\section*{Apparent power-law exponent from a degraded first on-the-fly reading}

A p-channel transistor with a SiON gate dielectric is put under constant gate stress at time $t=0$. Its drain current is sampled while the stress stays on. The first sample is taken at stress time $t_0=$ 1 ms and the last at 1000 s. The first sample serves as the reference, although the device has already degraded for a time $t_0$. If the true threshold shift follows a power law with exponent $n$, what slope does the recorded shift show on a log-log plot?

At each line marked \textbf{Predict}, cover the text below it and write down your answer before reading on.

\subsection*{Conventions and the recorded quantity}

Voltages, currents and shifts are taken as magnitudes, so a growing shift is positive and lowers the current. Time is counted from the start of stress. The true shift is
\begin{equation}
S(t)=A\left(\frac{t}{\tau}\right)^{n},\qquad A>0,\quad n>0,\quad \tau=1\ \mathrm{s},
\label{eq:true}
\end{equation}
so $A$ is the shift after one second of stress. The transistor is modelled in its linear regime at fixed gate and drain bias:
\begin{equation}
I(t)=G\,[V_0-S(t)],\qquad V_0=|V_G|-|V_T(0)|-\frac{|V_D|}{2}.
\label{eq:current}
\end{equation}
Here $V_T(0)$ is the threshold voltage before stress, and the factor $G$ is constant in time. The recorded shift is the current lost since the first sample, divided by $G$:
\begin{equation}
R(t)=\frac{I(t_0)-I(t)}{G}.
\label{eq:record}
\end{equation}

\textbf{Predict.} Insert the current model into this definition. What happens to $V_0$, and what is left?

The constant $V_0$ cancels, and
\begin{equation}
R(t)=S(t)-S(t_0)=A\left[\left(\frac{t}{\tau}\right)^{n}-\left(\frac{t_0}{\tau}\right)^{n}\right].
\label{eq:diff}
\end{equation}
The record is the true shift minus a constant, namely the shift that had built up before the first sample.

If $G$ is unknown, the current loss can be divided by $I(t_0)$ instead. This gives $R(t)/[V_0-S(t_0)]$, which differs from $R(t)$ by a factor constant in time. Such a factor moves a log-log curve up or down and leaves its slope unchanged.

The apparent exponent is the local log-log slope of the record for $t>t_0$:
\begin{equation}
s(t)=\frac{d\ln R}{d\ln t}=\frac{t}{R}\,\frac{dR}{dt}.
\label{eq:slope}
\end{equation}

\textbf{Predict.} Is $s$ larger or smaller than $n$? Argue without calculating.

Subtracting a constant leaves the absolute growth of the shift unchanged but makes the total smaller. The relative growth is therefore larger, and the slope must exceed $n$. Both derivations now find by how much. The result to be obtained is
\begin{equation}
s(t)=\frac{n}{1-(t_0/t)^{n}},\qquad t>t_0.
\label{eq:result}
\end{equation}

\subsection*{Route 1: differentiate the explicit record}

This route starts from the closed form (\ref{eq:diff}) and evaluates the slope directly.

\textbf{Predict.} Taking the logarithm of a difference of two powers looks awkward. Which factor would you pull out first?

Pull out the true power law:
\begin{equation}
R(t)=A\left(\frac{t}{\tau}\right)^{n}[1-\varepsilon(t)],\qquad
\varepsilon(t)=\left(\frac{t_0}{t}\right)^{n}.
\label{eq:factor}
\end{equation}
The number $\varepsilon=S(t_0)/S(t)$ is the fraction of the true shift that is missing from the record. For $t>t_0$ and $n>0$ it lies between 0 and 1, so $R$ is positive and its logarithm may be taken. With $R$ and $A$ measured in the same unit,
\begin{equation}
\ln R=\ln A+n\ln\frac{t}{\tau}+\ln(1-\varepsilon).
\label{eq:log}
\end{equation}

\textbf{Predict.} Differentiate with respect to $\ln t$. The second term gives $n$. What sign does the third term give?

Since $\varepsilon=t_0^{\,n}\,e^{-n\ln t}$ when times are expressed as numbers of seconds, its derivative is
\begin{equation}
\frac{d\varepsilon}{d\ln t}=-n\varepsilon .
\label{eq:deps}
\end{equation}
The chain rule then gives
\begin{equation}
\frac{d}{d\ln t}\ln(1-\varepsilon)=\frac{-1}{1-\varepsilon}\,(-n\varepsilon)=\frac{n\varepsilon}{1-\varepsilon}.
\label{eq:chain}
\end{equation}
Two minus signs meet, so the correction is positive. Adding the terms,
\begin{equation}
s=n+\frac{n\varepsilon}{1-\varepsilon}=\frac{n}{1-\varepsilon}=\frac{n}{1-(t_0/t)^n},
\label{eq:routeone}
\end{equation}
which is the stated result. Because $0<\varepsilon<1$, the slope exceeds $n$ at every time $t>t_0$.

The same algebra gives the relative error of the exponent:
\begin{equation}
\frac{s-n}{n}=\frac{\varepsilon}{1-\varepsilon}=\frac{S(t_0)}{R(t)}.
\label{eq:error}
\end{equation}
It equals the lost shift divided by the recorded shift.

\subsection*{Route 2: an equation for the slope itself}

This route does not use the closed form of the record. It starts from the degradation rate and from the fact that the record begins at zero. For $t\ge t_0$ let
\begin{equation}
\frac{dR}{dt}=C\,t^{\,n-1},\qquad C>0,\qquad R(t_0)=0,
\label{eq:rate}
\end{equation}
with $t$ expressed as a number of seconds. The power law (\ref{eq:true}) has this rate, since subtracting a constant does not alter a derivative. The value of $C$ will not be needed.

Use the logarithmic time $u=\ln(t/t_0)$, which is zero at the first sample. Then $d/du=t\,d/dt$.

\textbf{Predict.} What is $dR/du$, and what happens when you differentiate it once more?

The first derivative is $dR/du=C\,t^{\,n}$. Each further derivative with respect to $u$ multiplies it by $n$, so
\begin{equation}
\frac{d^2R}{du^2}=n\,\frac{dR}{du}.
\label{eq:second}
\end{equation}
The slope is $s=(dR/du)/R$. By the quotient rule,
\begin{equation}
\frac{ds}{du}=\frac{1}{R}\frac{d^2R}{du^2}-\left(\frac{1}{R}\frac{dR}{du}\right)^{2}=ns-s^{2}=s\,(n-s).
\label{eq:riccati}
\end{equation}
Both the amplitude and the record have dropped out. What remains is a closed equation for the apparent exponent.

\textbf{Predict.} The equation is quadratic in $s$. Which substitution makes it linear?

Take the reciprocal, $w=1/s$. Then
\begin{equation}
\frac{dw}{du}=-\frac{1}{s^{2}}\frac{ds}{du}=-\frac{n-s}{s}=1-nw .
\label{eq:linear}
\end{equation}

\textbf{Predict.} A first-order equation needs one starting value. What is $w$ just after the first sample?

By definition $w=R/(dR/du)$. As $t\to t_0$ from above, the numerator tends to zero while the denominator tends to the positive number $C\,t_0^{\,n}$. Hence $w\to0$ as $u\to0$, so the slope itself grows without bound there.

Multiply the linear equation by $e^{nu}$ and collect the derivative:
\begin{equation}
\frac{d}{du}\left(e^{nu}w\right)=e^{nu}.
\label{eq:factorint}
\end{equation}
Integration from 0 to $u$, with $w=0$ at the lower end, gives
\begin{equation}
e^{nu}w(u)=\int_0^u e^{nv}\,dv=\frac{e^{nu}-1}{n},
\qquad
w(u)=\frac{1-e^{-nu}}{n}.
\label{eq:w}
\end{equation}
Taking the reciprocal and using $e^{-nu}=(t_0/t)^n$,
\begin{equation}
s=\frac{n}{1-e^{-nu}}=\frac{n}{1-(t_0/t)^{n}} .
\label{eq:routetwo}
\end{equation}
This is the same result.

The equation for $s$ also shows how the slope evolves. Since $s>n$, the right-hand side $s(n-s)$ is negative: the slope falls throughout the stress. As $u\to\infty$ it tends to $n$ from above.

\subsection*{What each route assumes}

Both routes use the linear current model with constant $G$ and fixed biases. Both assign each current sample to a single stress time, and both take $n>0$ in the result as stated. They differ in what they ask of the degradation.

\textbf{Route 1} needs the value of the shift at $t_0$, and the power law with the same $A$ and $n$ in a neighbourhood of the time $t$ at which the slope is taken. The path of the shift between these two places does not enter the derivative.

\textbf{Route 2} needs the rate law at all times from $t_0$ to $t$, together with a record that starts from zero at a positive rate. It needs neither the amplitude nor the value of the true shift at $t_0$.

\textbf{Predict.} Suppose a constant shift $B>0$ is added before the first sample, so that $S=B+A(t/\tau)^n$ for $t\ge t_0$. Does the formula for $s$ survive?

It does. The rate is unchanged, so Route 2 applies as it stands. In Route 1, $B$ cancels in $S(t)-S(t_0)$. The meaning of $n$ changes, however: it is now the exponent of the time-dependent part, because the total true shift has the smaller log-log slope $nA(t/\tau)^n/[B+A(t/\tau)^n]$.

Route 2 also covers a rate proportional to $1/t$, for which $n=0$. Its linear equation becomes $dw/du=1$, so $w=u$ and
\begin{equation}
s=\frac{1}{\ln(t/t_0)}.
\label{eq:logcase}
\end{equation}
A logarithmic drift thus shows a nonzero apparent exponent. With the first sample at 1 ms, this exponent is 0.0724 at 1000 s.

\subsection*{Numbers for a model transistor}

Take an assumed exponent $n=$ 0.15 and an assumed one-second shift $A=$ 10 mV. The shift lost before the first sample is then 3.55 mV.

\textbf{Predict.} Will the apparent exponent have reached $n$ by the end of the stress?

\begin{center}
\begin{tabular}{cccc}
\hline
Stress time & True shift (mV) & Recorded shift (mV) & Local slope $s$ \\
\hline
10 ms & 5.01 & 1.46 & 0.514 \\
1 s & 10 & 6.45 & 0.232 \\
1000 s & 28.2 & 24.6 & 0.172 \\
\hline
\end{tabular}
\end{center}

It has not. At 1000 s the slope still exceeds $n$ by 14.4\%.

A straight line through two recorded points averages the local slope over logarithmic time:
\begin{equation}
\frac{\ln[R(t_2)/R(t_1)]}{\ln(t_2/t_1)}=\frac{1}{\ln(t_2/t_1)}\int_{\ln t_1}^{\ln t_2}s\;d\ln t .
\label{eq:average}
\end{equation}
Between 1 s and 1000 s it gives 0.194. This is larger than the slope at the later point, because $s$ falls with time.

All three curves of the local slope fall towards the true exponent but stay above it to the end of the stress, and an earlier first sample brings the slope closer to $n$ at every time shown. They are drawn for first samples at 1 ms, 0.1 ms and 0.01 ms, with $n=$ 0.15 held fixed; the horizontal line marks $n$.

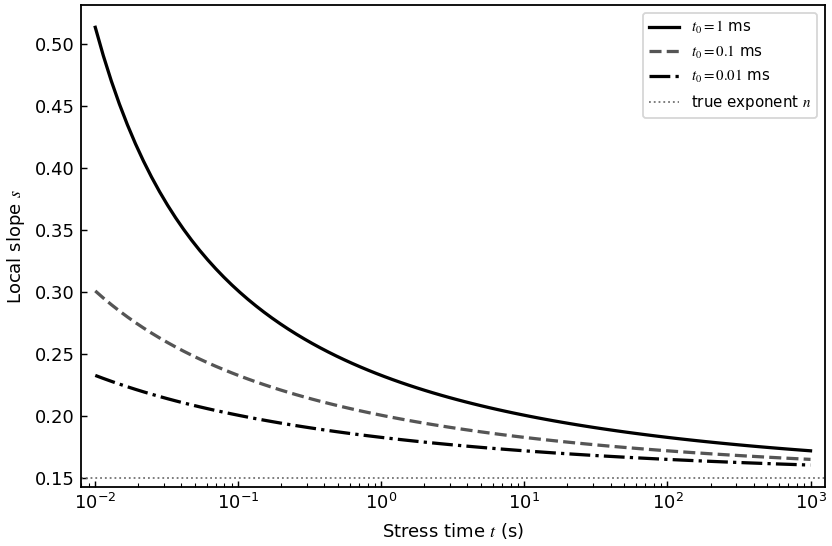

\subsection*{Consequence for lifetime projection}

Let $t_e$ be the last stress time, and write $s_e=s(t_e)$ and $\varepsilon_e=\varepsilon(t_e)$. Extend the record beyond $t_e$ along its final tangent:
\begin{equation}
P(t)=R(t_e)\left(\frac{t}{t_e}\right)^{s_e}.
\label{eq:tangent}
\end{equation}

\textbf{Predict.} Does this projection overstate or understate the true shift?

Divide by the true power law:
\begin{equation}
\frac{P(t)}{S(t)}=(1-\varepsilon_e)\left(\frac{t}{t_e}\right)^{s_e-n}.
\label{eq:ratio}
\end{equation}
The ratio starts below 1, because part of the shift is missing, and it grows, because the slope is too large. It passes through 1 at
\begin{equation}
\frac{t}{t_e}=(1-\varepsilon_e)^{-1/(s_e-n)} .
\label{eq:cross}
\end{equation}
For the model transistor this is a factor of 507 beyond the end of the stress. A failure criterion reached by the true shift before that time is projected too late; one reached after it is projected too early.

\subsection*{Two exercises with solutions}

\textbf{Exercise 1.} How early must the first sample come if the slope at $t_e$ may exceed $n$ by at most a fraction $\delta$?

\textbf{Solution.} Require $\varepsilon_e/(1-\varepsilon_e)\le\delta$. This means $\varepsilon_e\le\delta/(1+\delta)$, and therefore
\begin{equation}
t_0\le t_e\left(\frac{\delta}{1+\delta}\right)^{1/n}.
\label{eq:early}
\end{equation}
For $\delta=$ 0.1 and the model values above, the limit is 0.114 ms.

\textbf{Exercise 2.} Find $n$ from three recorded shifts without knowing the lost shift. Choose the times $t$, $\lambda t$ and $\lambda^2t$, with $t\ge t_0$ and $\lambda>1$.

\textbf{Solution.} Differences of recorded shifts are differences of true shifts, so the unknown constant cancels. The first difference is $A(t/\tau)^n(\lambda^n-1)$, and the second is larger by the factor $\lambda^n$. Hence
\begin{equation}
n=\frac{1}{\ln\lambda}\,\ln\frac{R(\lambda^2t)-R(\lambda t)}{R(\lambda t)-R(t)} .
\label{eq:three}
\end{equation}
This recovers the exponent of the power law from the same record whose direct log-log slope is too steep.